Energy window of interface traps seen at a given frequency

STUDENT: I have an n-type channel under a gate oxide and I measure at one frequency. Which interface traps do I see? I would say those whose emission time τₑ satisfies ωτₑ = 1.

LECTURER: Emission is half of the exchange. Let us start from premises and see what replaces your condition.

1. A trap holds zero or one electron, with degeneracy factor 1. Its energy E is fixed relative to the conduction band edge E_c at the interface.
2. It exchanges electrons with the conduction band alone. Exchange with the valence band and tunnelling into the oxide are excluded.
3. The electrons at the interface are nondegenerate and follow the signal without delay. Their density is n = N exp(−ΔE/kT), where ΔE = E_c − E_F is the depth of the Fermi level below the band edge at the interface, and N is the effective density of states of the conduction band.
4. The capture cross-section σ and the thermal velocity v do not depend on energy.

The signal is small and varies as exp(iωt), with ω = 2πν for frequency ν. The elementary charge is q > 0.

STUDENT: Then the occupation f of a trap changes by capture minus emission.

LECTURER: Yes:

df/dt = σv [n(1 − f) − n₁f].

In equilibrium the bracket vanishes and f takes the Fermi value f₀ = 1/(1 + exp((E − E_F)/kT)). Hence

n₁ = n(1 − f₀)/f₀ = N exp(−(E_c − E)/kT).

This depends on the distance of the trap from the band edge, which the signal leaves unchanged. So n₁ is constant during the signal.

STUDENT: But the bands move. Something must respond.

LECTURER: The electron density does. If the surface potential changes by δψ, counted positive when the bands bend down, then ΔE changes by −q δψ and δn = n q δψ/kT. To first order the rate equation becomes

iω δf = σv [(1 − f₀) δn − (n + n₁) δf].

Since n + n₁ = n/f₀, solving for δf gives

δf = f₀(1 − f₀) (q δψ/kT) / (1 + iωτ), with τ = f₀/(σvn).

The relaxation rate is 1/τ = σv(n + n₁). It contains capture and emission together.

STUDENT: So where is the conductance?

LECTURER: Take N_t such traps per area. Their admittance per area, with the sign for which a capacitance C gives iωC, is Y = iω q N_t δf/δψ. Its real part is the conductance G of the trap branch:

G/ω = (q²N_t/kT) f₀(1 − f₀) ωτ/(1 + ω²τ²).

STUDENT: And the conductance peaks at ωτ = 1.

LECTURER: At fixed bias, G/ω does. With y = ωτ, the derivative of y/(1 + y²) is (1 − y²)/(1 + y²)², which changes from positive to negative at y = 1. G itself varies as y²/(1 + y²), which rises with frequency towards a plateau. The peak belongs to G/ω, the loss per radian.

STUDENT: Fine. Now put the Fermi level on the trap. Then f₀ = 1/2, and I get my emission condition back.

LECTURER: Put it in and see. With E = E_F we have n₁ = n, so capture and emission run at equal rates, and τ = 1/(2σvn). The emission time is 1/(σvn₁), which is twice as long. Setting ωτ = 1 gives ω = 2σvN exp(−ΔE/kT), or

ΔE₁ = kT ln(2σvN/ω).

Your condition would have lost the 2.

STUDENT: That is one level, conveniently placed at the Fermi energy. An interface has levels spread through the gap, and at any bias some lie above E_F and some below.

LECTURER: Then add a fifth premise: a density D of traps per area and energy, uniform over the levels that contribute, so that the integral over energy may run from −∞ to ∞. Replace N_t by D dE and define

x = ω/(σvn) = (ω/(σvN)) exp(ΔE/kT).

At a given bias x is the same for all levels, and ωτ = x f₀. The sum over levels is

G/ω = (q²D/kT) ∫ f₀(1 − f₀) x f₀/(1 + x²f₀²) dE.

The Fermi function satisfies df₀ = −f₀(1 − f₀) dE/kT. As E runs from −∞ to ∞, f₀ runs from 1 to 0, and the minus sign reverses the limits:

G/ω = q²D ∫₀¹ x f₀/(1 + x²f₀²) df₀ = q²D ln(1 + x²)/(2x).

STUDENT: I sweep the gate at fixed frequency. Does this have one peak, or could there be several?

LECTURER: One. Setting the derivative with respect to x to zero gives

2x²/(1 + x²) = ln(1 + x²).

Write s = x² and consider 2s/(1 + s) − ln(1 + s). It is zero at s = 0, and its derivative is (1 − s)/(1 + s)². It therefore rises until s = 1, then falls, and it tends to −∞. So it crosses zero once at positive s. The derivative of G/ω has the same sign as this function, so G/ω rises to one maximum and then falls. The root is x₀ = 1.980. Because x grows steadily with ΔE, the sweep also has one maximum, at

ΔE₀ = kT ln(x₀σvN/ω).

STUDENT: So the continuum replaces 2 by 1.980. But you promised me a window, and this is a point.

LECTURER: A window needs a criterion. Let us take the Fermi-level depths at which G/ω is at least half its maximum. The function ln(1 + x²)/(2x) tends to zero for x → 0 and for x → ∞, and it has one maximum, so it passes through half the maximum once on each side. The two roots are x₋ = 0.440 and x₊ = 12.6. Inverting the definition of x gives the window

kT ln(x₋σvN/ω) ≤ ΔE ≤ kT ln(x₊σvN/ω).

Its width is kT ln(x₊/x₋) = 3.36 kT. The frequency and the trap parameters cancel from the width; they set the position.

STUDENT: I still object. Your ΔE locates the Fermi level. I asked where the traps are.

LECTURER: Then average the trap energy with the integrand of G/ω as weight. In the variable f₀ the distance of a level from the Fermi level is E − E_F = kT ln((1 − f₀)/f₀), and the weight is x f₀/(1 + x²f₀²). At the peak, x = x₀, the mean level lies 0.37 kT below E_F. The traps that dissipate are thus centred within one kT of the Fermi level, slightly deeper in the gap, and ΔE₀ gives their depth to that accuracy.

STUDENT: Give me numbers, then: n-type In0.53Ga0.47As at 300 K and 1000 Hz.

LECTURER: We take a model channel of that kind, with assumed parameters: N = 2 × 10¹⁷ cm⁻³, v = 5 × 10⁷ cm/s and σ = 10⁻¹⁶ cm². The energies below belong to this model.

The angular frequency is ω = 6283 s⁻¹, the thermal energy is kT = 25.85 meV, and σvN = 1.00 × 10⁹ s⁻¹. This gives:

Peak of the continuum: ΔE₀ = 0.327 eV below the conduction band edge.
Shallow edge of the window: 0.288 eV.
Deep edge of the window: 0.375 eV.
Width of the window: 86.7 meV.

STUDENT: And if I had kept the single level at the Fermi energy?

LECTURER: Its depth ΔE₁ is larger than ΔE₀ by kT ln(2/x₀) = 0.26 meV.

STUDENT: The cross-section was assumed. How much hangs on it?

LECTURER: It enters through the logarithm. Making σ ten times larger moves the peak and both edges deeper by kT ln 10 = 59.5 meV and leaves the width unchanged. With the assumed σ, the whole window lies more than 10 kT below the conduction band edge, on the nondegenerate side that premise 3 requires.

The shift of the window with σ, at unchanged width, shows when G/ω of the continuum, divided by q²D, is plotted against ΔE for the assumed σ and for one ten times larger, with 1000 Hz, 300 K, N = 2 × 10¹⁷ cm⁻³ and v = 5 × 10⁷ cm/s held fixed. Each window is the range of ΔE in which the curve lies on or above the half-maximum line. The larger σ moves the whole curve deeper and leaves its shape and height as they were.

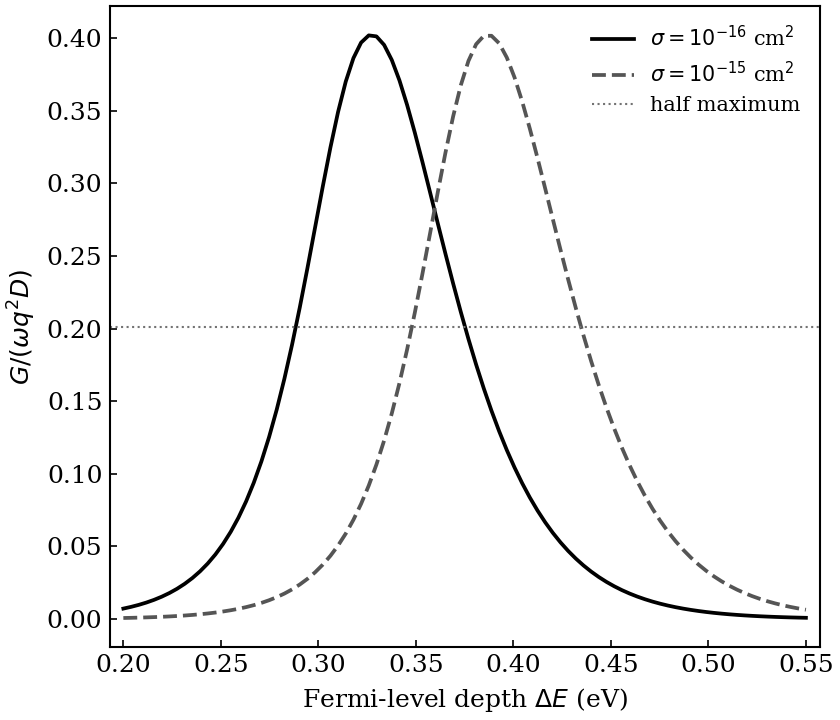

